Dear colleague,

A classical current pulse does two things to a lossless $LC$ resonator: it displaces the state in phase space, and it multiplies the state by a phase. I derive both below, once from the operator algebra and once from the wave equation. I then apply the result to three pulses and set out what each derivation assumes.

## The circuit and the claim

I model your aluminium resonator as a constant inductance $L$ in parallel with a constant capacitance $C$, without loss, fed by an ideal current source $I(t)$. Let $\Phi$ be the flux in the inductor and $Q=C\dot\Phi$ the charge on the capacitor. Kirchhoff's current law, $C\ddot\Phi+\Phi/L=I(t)$, follows from the Hamiltonian

$$H=\frac{Q^2}{2C}+\frac{\Phi^2}{2L}-I(t)\,\Phi ,$$

which I quantise with $[\Phi,Q]=i\hbar$. This is a forced oscillator with coordinate $x=\Phi$, momentum $p=Q$, mass $m=C$, frequency $\omega=1/\sqrt{LC}$ and force $F=I$. I use the mechanical names in the derivations and take $F$ to be real, piecewise continuous and zero before $t=0$. Define the ladder operators by

$$x=x_0(a+a^\dagger),\qquad p=\frac{i\hbar}{2x_0}(a^\dagger-a),\qquad x_0=\sqrt{\frac{\hbar}{2m\omega}},$$

so that $[a,a^\dagger]=1$. With the constant $\hbar\omega/2$ subtracted,

$$H=H_0-F(t)\,x_0(a+a^\dagger),\qquad H_0=\hbar\omega\,a^\dagger a. \tag{1}$$

Let $U(t)$ be the propagator of $H$ from $0$ to $t$, and let $U_0=e^{-iH_0t/\hbar}$. The interaction-picture propagator is $U_I=U_0^\dagger U$. From $[H_0,a]=-\hbar\omega a$ we have

$$U_0^\dagger\,a\,U_0=a\,e^{-i\omega t},\qquad U_0^\dagger\,a^\dagger U_0=a^\dagger e^{i\omega t}. \tag{2}$$

The claim is that

$$U_I(t)=e^{i\phi(t)}D\big(\alpha(t)\big),\qquad D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a), \tag{3}$$

with

$$\alpha(t)=\frac{ix_0}{\hbar}\int_0^tF(t')\,e^{i\omega t'}dt',\qquad \phi(t)=\operatorname{Im}\int_0^t\alpha^*\dot\alpha\,dt'. \tag{4}$$

If the oscillator starts in its vacuum, the probability of finding $n$ quanta after the pulse has ended is

$$P_n=e^{-\bar n}\,\frac{\bar n^{\,n}}{n!},\qquad \bar n=\frac{|\tilde F(\omega)|^2}{2m\hbar\omega}. \tag{5}$$

My Fourier convention is $\tilde F(\omega)=\int F(t)\,e^{i\omega t}dt$, with no factor of $2\pi$. For your circuit, the mean is $\bar n=|\tilde I(\omega)|^2/(2C\hbar\omega)$.

## First route: the operator algebra

By (1) and (2), the interaction-picture propagator obeys

$$\dot U_I=\frac{ix_0F(t)}{\hbar}\left(a^\dagger e^{i\omega t}+a\,e^{-i\omega t}\right)U_I,\qquad U_I(0)=1.$$

The coefficient of $a^\dagger$ is $\dot\alpha$, with $\alpha$ as defined in (4). Because $F$ is real, the coefficient of $a$ is $-\dot\alpha^*$. With $X=\alpha a^\dagger-\alpha^*a$, the equation therefore reads

$$\dot U_I=\dot X\,U_I. \tag{6}$$

If $X$ commuted with $\dot X$, the solution would be $e^X=D(\alpha)$. The commutator is instead

$$[X,\dot X]=\alpha\dot\alpha^*-\alpha^*\dot\alpha=-2i\operatorname{Im}(\alpha^*\dot\alpha), \tag{7}$$

a number, which commutes with every operator.

To use this, take any operator $Y$ for which $[X,Y]$ is a number. The derivative of $e^{sX}Ye^{-sX}$ with respect to $s$ is $e^{sX}[X,Y]e^{-sX}=[X,Y]$, and integration from $s=0$ gives

$$e^{sX}Ye^{-sX}=Y+s\,[X,Y]. \tag{8}$$

Duhamel's formula for the derivative of an exponential, with (8) for $Y=\dot X$, now yields

$$\frac{d}{dt}e^X=\int_0^1e^{sX}\dot Xe^{-sX}ds\;e^X=\Big(\dot X+\tfrac12[X,\dot X]\Big)e^X .$$

By (7), $D(\alpha)$ satisfies (6) apart from an extra numerical term $-i\operatorname{Im}(\alpha^*\dot\alpha)$. A phase factor can cancel that term. For $W=e^{i\phi}D(\alpha)$,

$$\dot W=\Big(\dot X+i\dot\phi-i\operatorname{Im}(\alpha^*\dot\alpha)\Big)W ,$$

so $W$ solves (6) when $\dot\phi=\operatorname{Im}(\alpha^*\dot\alpha)$. With $\alpha(0)=0$ and $\phi(0)=0$, it also has $W(0)=1$.

The solution is unique. Since $\dot X$ is anti-Hermitian,

$$\frac{d}{dt}\big(W^\dagger U_I\big)=W^\dagger\big(\dot X^\dagger+\dot X\big)U_I=0 .$$

Hence $W^\dagger U_I=1$ at all times, and because $W$ is unitary, $U_I=W$. This proves (3) and (4).

The phase has a geometric meaning. Writing $\alpha=\alpha_r+i\alpha_i$ gives $\phi=\int(\alpha_r\,d\alpha_i-\alpha_i\,d\alpha_r)$. This is twice the area swept out by the line from the origin to $\alpha$, with counterclockwise motion counted as positive. Inserting $\alpha$ from (4) expresses the phase through the force:

$$\phi(t)=\frac{1}{2m\hbar\omega}\int_0^tdt_1\int_0^{t_1}dt_2\,F(t_1)F(t_2)\sin\omega(t_1-t_2). \tag{9}$$

For the statistics, apply (8) with $Y=a$ and $s=-1$. Since $[X,a]=-\alpha$,

$$D^\dagger(\alpha)\,a\,D(\alpha)=a+\alpha . \tag{10}$$

The state $|\alpha\rangle=D(\alpha)|0\rangle$ thus obeys $a|\alpha\rangle=\alpha|\alpha\rangle$ and is a coherent state. Its amplitudes $c_n=\langle n|\alpha\rangle$ satisfy $\sqrt{n+1}\,c_{n+1}=\alpha c_n$, so $c_n=c_0\,\alpha^n/\sqrt{n!}$.

To find $c_0$ together with its phase, consider $f(s)=\langle0|D(s\alpha)|0\rangle$ for real $s$. Using $\langle0|a^\dagger=0$ and the eigenvalue equation,

$$f'(s)=\langle0|(\alpha a^\dagger-\alpha^*a)|s\alpha\rangle=-s|\alpha|^2f(s),\qquad f(0)=1 .$$

Therefore $c_0=f(1)=e^{-|\alpha|^2/2}$, and

$$\langle n|U_I|0\rangle=e^{i\phi}\,e^{-|\alpha|^2/2}\,\frac{\alpha^n}{\sqrt{n!}}. \tag{11}$$

Returning to the Schrödinger picture multiplies this amplitude by $e^{-in\omega t}$ and leaves its modulus unchanged. The squared modulus is a Poisson distribution with mean $|\alpha|^2$. After the pulse, $\alpha=ix_0\tilde F(\omega)/\hbar$, and $x_0^2/\hbar^2=1/(2m\hbar\omega)$ gives (5).

## Second route: the wave equation in a moving frame

This route starts again from (1), now in the coordinate representation:

$$i\hbar\,\partial_t\psi=\Big[-\frac{\hbar^2}{2m}\partial_x^2+\tfrac12m\omega^2x^2-\tfrac12\hbar\omega-F(t)\,x\Big]\psi . \tag{12}$$

I move to a frame with origin $\xi(t)$ and momentum $\eta(t)$, and allow a phase $S(t)/\hbar$:

$$\psi(x,t)=e^{i[\eta y+S]/\hbar}\,\chi(y,t),\qquad y=x-\xi(t). \tag{13}$$

For any real $\xi$, $\eta$ and $S$ this substitution is invertible, so it places no restriction on $\psi$. With the common exponential removed, the left side of (12) becomes

$$i\hbar\,\partial_t\chi-i\hbar\dot\xi\,\partial_y\chi-\big(\dot\eta\,y-\eta\dot\xi+\dot S\big)\chi ,$$

and the right side becomes

$$H_0\chi-\frac{i\hbar\eta}{m}\,\partial_y\chi+\big(m\omega^2\xi-F\big)y\,\chi+\Big(\frac{\eta^2}{2m}+\tfrac12m\omega^2\xi^2-F\xi\Big)\chi .$$

Here $H_0$ is the unforced Hamiltonian written in the variable $y$.

I choose the three free functions so that the terms in $\partial_y\chi$, in $y\chi$ and in $\chi$ cancel separately:

$$\dot\xi=\frac{\eta}{m},\qquad \dot\eta=F-m\omega^2\xi,\qquad \dot S=\frac{\eta^2}{2m}-\tfrac12m\omega^2\xi^2+F\xi . \tag{14}$$

The first two conditions are the classical equations of motion. The third makes $S$ the classical action along their solution. I take $\xi(0)=\eta(0)=S(0)=0$, which gives

$$\xi(t)=\frac{1}{m\omega}\int_0^tF(t')\sin\omega(t-t')\,dt' . \tag{15}$$

What remains of (12) is $i\hbar\,\partial_t\chi=H_0\chi$, with $\chi=\psi$ at $t=0$. Hence $\chi(t)=U_0\psi(0)$. Every wave function evolves as it would without the force, while being carried along the classical trajectory that starts from rest. In your circuit, $\xi$ and $\eta$ are the flux and charge that Kirchhoff's law predicts.

To turn (13) into an operator, define the complex classical amplitude

$$\beta=\frac{\xi}{2x_0}+\frac{ix_0\eta}{\hbar}.$$

The definitions of $x$ and $p$ give $\beta a^\dagger-\beta^*a=i(\eta x-\xi p)/\hbar$. The action of its exponential on a wave function follows from the family

$$\chi_s(x)=e^{i\eta s(x-s\xi/2)/\hbar}\,\chi(x-s\xi),$$

taken at fixed $t$. Differentiation shows that $\partial_s\chi_s=(i\eta x/\hbar-\xi\,\partial_x)\chi_s$, and the operator in brackets is $i(\eta x-\xi p)/\hbar$. Since $\chi_0=\chi$, the member with $s=1$ is

$$\big[D(\beta)\chi\big](x)=e^{i\eta(x-\xi/2)/\hbar}\,\chi(x-\xi). \tag{16}$$

Comparison with (13) gives, for every initial state,

$$U(t)=e^{i\theta}D(\beta)\,U_0,\qquad \hbar\theta=S-\tfrac12\eta\xi .$$

Multiplying from the left by $U_0^\dagger$ and using (2) in the exponent of $D$, we obtain $U_I=e^{i\theta}D(\beta e^{i\omega t})$.

It remains to identify the displacement and the phase. With $x_0^2=\hbar/(2m\omega)$, the first two equations of (14) combine into

$$\dot\beta=-i\omega\beta+\frac{ix_0F}{\hbar}.$$

Thus $\beta e^{i\omega t}$ starts at zero and has the derivative $ix_0Fe^{i\omega t}/\hbar$, so it equals the $\alpha$ of (4). For the phase, (14) gives

$$\hbar\dot\theta=\frac{\eta^2}{2m}-\tfrac12m\omega^2\xi^2+F\xi-\tfrac12\big(F-m\omega^2\xi\big)\xi-\frac{\eta^2}{2m}=\tfrac12F\xi .$$

On the other hand,

$$\operatorname{Im}(\alpha^*\dot\alpha)=\operatorname{Im}\Big(\beta^*\,\frac{ix_0F}{\hbar}\Big)=\frac{x_0F}{\hbar}\operatorname{Re}\beta=\frac{F\xi}{2\hbar}.$$

Both $\theta$ and $\phi$ vanish at $t=0$, so they are equal, and (3) is proved a second time. We have also gained a formula for the phase in terms of the classical response:

$$\phi(t)=\frac{1}{2\hbar}\int_0^tF(t')\,\xi(t')\,dt' . \tag{17}$$

Inserting (15) into (17) reproduces (9).

The statistics follow here from an overlap integral. In the variable $q=x/(\sqrt2\,x_0)$, the normalised eigenfunctions $h_n(q)$ of $H_0$ are the real Hermite functions, with generating function

$$\sum_{n=0}^\infty\frac{z^n}{\sqrt{n!}}\,h_n(q)=\pi^{-1/4}\exp\!\Big(-\tfrac12q^2+\sqrt2\,zq-\tfrac12z^2\Big).$$

The ground state $h_0=\pi^{-1/4}e^{-q^2/2}$ is unchanged by $U_0$. By (16) it evolves into

$$\psi(q,t)=e^{i\phi}\,\pi^{-1/4}\exp\!\Big(-\tfrac12q^2+\sqrt2\,\beta q-\tfrac12\beta^2-\tfrac12|\beta|^2\Big).$$

Multiply the two expressions and integrate over $q$. The Gaussian integral contributes $\sqrt\pi\,e^{(z+\beta)^2/2}$, which leaves

$$\sum_{n=0}^\infty\frac{z^n}{\sqrt{n!}}\,\langle n|\psi\rangle=e^{i\phi}\,e^{-|\beta|^2/2}\,e^{z\beta}.$$

Comparing powers of $z$ gives $\langle n|\psi\rangle=e^{i\phi}e^{-|\beta|^2/2}\beta^n/\sqrt{n!}$. Since $|\beta|=|\alpha|$, this is again the distribution (5). Moreover,

$$\hbar\omega|\beta|^2=\frac{\eta^2}{2m}+\tfrac12m\omega^2\xi^2 ,$$

so $\bar n$ is the energy that the pulse leaves in a classical resonator initially at rest, divided by $\hbar\omega$.

## Three pulses

Take the assumed values $L$ = 2 nH and $C$ = 0.5 pF. The numbers that follow belong to this model circuit. Its frequency is $\omega/2\pi$ = 5.03 GHz, and its zero-point flux is $x_0$ = 5.77 × 10⁻¹⁷ V s.

Apply the current $I(t)=I_0\cos\omega_dt$ for a time $\tau=2\pi N/\omega$, that is, for a whole number $N$ of resonator periods. Let the pulse contain a whole number $M\ge1$ of carrier cycles, so that $\omega_d=2\pi M/\tau$. With $I_0$ = 2 nA and $N$ = 10, the duration is 1.99 ns.

On resonance, $M=N$, the Fourier integrand is $\tfrac12I_0(1+e^{2i\omega t})$. The oscillating part integrates to zero over whole periods, so $\tilde I(\omega)=I_0\tau/2$ and

$$\bar n=\frac{I_0^2\tau^2}{8C\hbar\omega}.$$

This gives a mean of 1.18 photons, distributed as follows.

| $n$ | $P_n$ |
|---|---|
| 0 | 0.306 |
| 1 | 0.362 |
| 2 | 0.214 |
| 3 | 0.0846 |
| 4 | 0.0250 |

Because $-\ln P_0=\bar n$, you can obtain $I_0$ from the vacuum probability once $C$, $\omega$ and $\tau$ are known.

Off resonance, $M\ne N$, the solution of (14) that starts from rest is

$$\xi(t)=\frac{I_0\,(\cos\omega_dt-\cos\omega t)}{C\,(\omega^2-\omega_d^2)}.$$

Both $\xi$ and $\dot\xi$ vanish at $t=\tau$, so the path of $\alpha$ closes and $U_I(\tau)=e^{i\phi}$, whatever the initial state. In (17), $\cos^2\omega_dt$ integrates to $\tau/2$ and the product of the two different cosines integrates to zero. Hence

$$\phi(\tau)=\frac{I_0^2\,\tau}{4\hbar C\,(\omega^2-\omega_d^2)}.$$

For $M$ = 9, below resonance, the phase is 0.198 rad. For $M$ = 11, above resonance, it is −0.179 rad. Neither pulse leaves a photon in a resonator that started empty.

Compared with the resonant pulse, which builds up a mean of 1.18 photons, the two detuned pulses excite the resonator only weakly and then take all the energy back. The figure shows the mean photon number $|\alpha(t)|^2$ from (4) during each pulse, starting from the vacuum, with $I_0$ = 2 nA and $N$ = 10 throughout. The detuned curves peak near the middle of the pulse and return to zero at $t=\tau$, and the ripple on all three comes from the rapidly oscillating term at $\omega+\omega_d$.

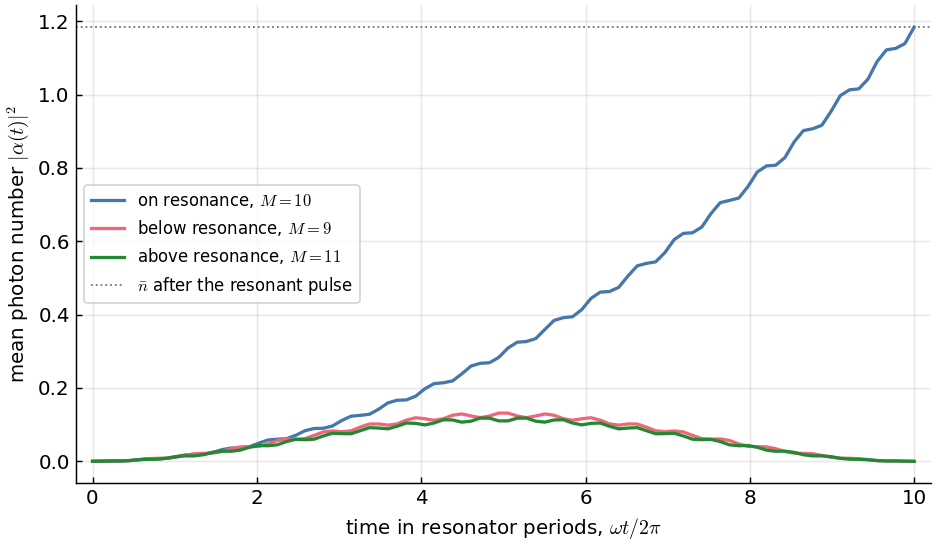

A phase common to the whole state cancels from every expectation value, so to measure $\phi$ you need a reference branch. Suppose that a two-level system with no other dynamics switches the force on in its state $|e\rangle$ and off in its state $|g\rangle$. The initial state $(|g\rangle+|e\rangle)|0\rangle/\sqrt2$ then becomes $(|g\rangle|0\rangle+e^{i\phi}|e\rangle|\alpha\rangle)/\sqrt2$. By (11), the two-level coherence is

$$\rho_{eg}=\tfrac12\,e^{i\phi}\,e^{-|\alpha|^2/2}.$$

For a closed path, its modulus returns to $1/2$ and its argument is $\phi$.

## What each route assumes

**Both routes** assume the Hamiltonian (1): a single mode with constant $L$ and $C$, no loss, and linear coupling to a prescribed current. That current is a number at each instant and does not respond to the resonator. Neither route expands in the strength of $F$ or drops a rapidly oscillating term. Within (1), the result therefore holds for any amplitude, duration and detuning.

**The first route** rests on two algebraic facts. The equal level spacing of $H_0$ gives (2), which keeps the interaction-picture generator linear in $a$ and $a^\dagger$. The relation $[a,a^\dagger]=1$ then makes (7) a number. The unbounded operators are understood to act on finite superpositions of number states and their displaced images, where the differentiations are defined.

This route uses no wave function, and after (6) its proof of (3) makes no use of the particular form of $\dot\alpha$. That proof thus also covers an added drive $-G(t)\,p$ with real $G$, which couples to the charge in your circuit. The propagator keeps the form (3), with

$$\dot\alpha=\Big(\frac{ix_0F}{\hbar}-\frac{G}{2x_0}\Big)e^{i\omega t}$$

and with $\phi$ still given by $\operatorname{Im}\int\alpha^*d\alpha$.

**The second route** assumes a kinetic energy $p^2/2m$ and a coordinate that ranges over the whole real line. It takes wave functions that are smooth and decay rapidly, and extends to all normalisable states because both sides of (3) are unitary. Its central premise is that the potential is quadratic, so that expansion about $\xi$ returns the same term in $y^2$ wherever $\xi$ lies. An added potential $\lambda x^4$ would produce the terms $6\lambda\xi^2y^2+4\lambda\xi y^3$. These depend on the drive, and none of the three conditions (14) could absorb them.

The steps from (12) to (14) use neither the level spacing nor any time derivative of $\omega$. The separation into a classical trajectory and an unforced wave function therefore also holds for a time-dependent inductance. Constant $\omega$ enters afterwards, in the solution (15), in the use of (2) and in the stationarity of $h_0$.

**The Poisson law** needs one further premise in either route, the initial vacuum. To see its role, start instead from a thermal state, with mean occupation $n_T=1/(e^{\hbar\omega/k_BT}-1)$ and number variance $n_T(n_T+1)$. By (10), the pulse transforms $a^\dagger a$ into $a^\dagger a+\alpha a^\dagger+\alpha^*a+|\alpha|^2$. Products with unequal numbers of $a$ and $a^\dagger$ average to zero in the thermal state, so

$$\langle n\rangle=n_T+|\alpha|^2,\qquad \operatorname{Var}n=n_T(n_T+1)+|\alpha|^2(2n_T+1).$$

The variance exceeds the mean by $n_T(n_T+2|\alpha|^2)$, whereas a Poisson distribution has the two equal. If you prepare the model resonator at 50 mK, then $n_T$ = 0.00804, and the resonant pulse gives a ratio of variance to mean of 1.016. The propagator (3) is the same for this initial state, and the ratio tends to 1 as $n_T\to0$.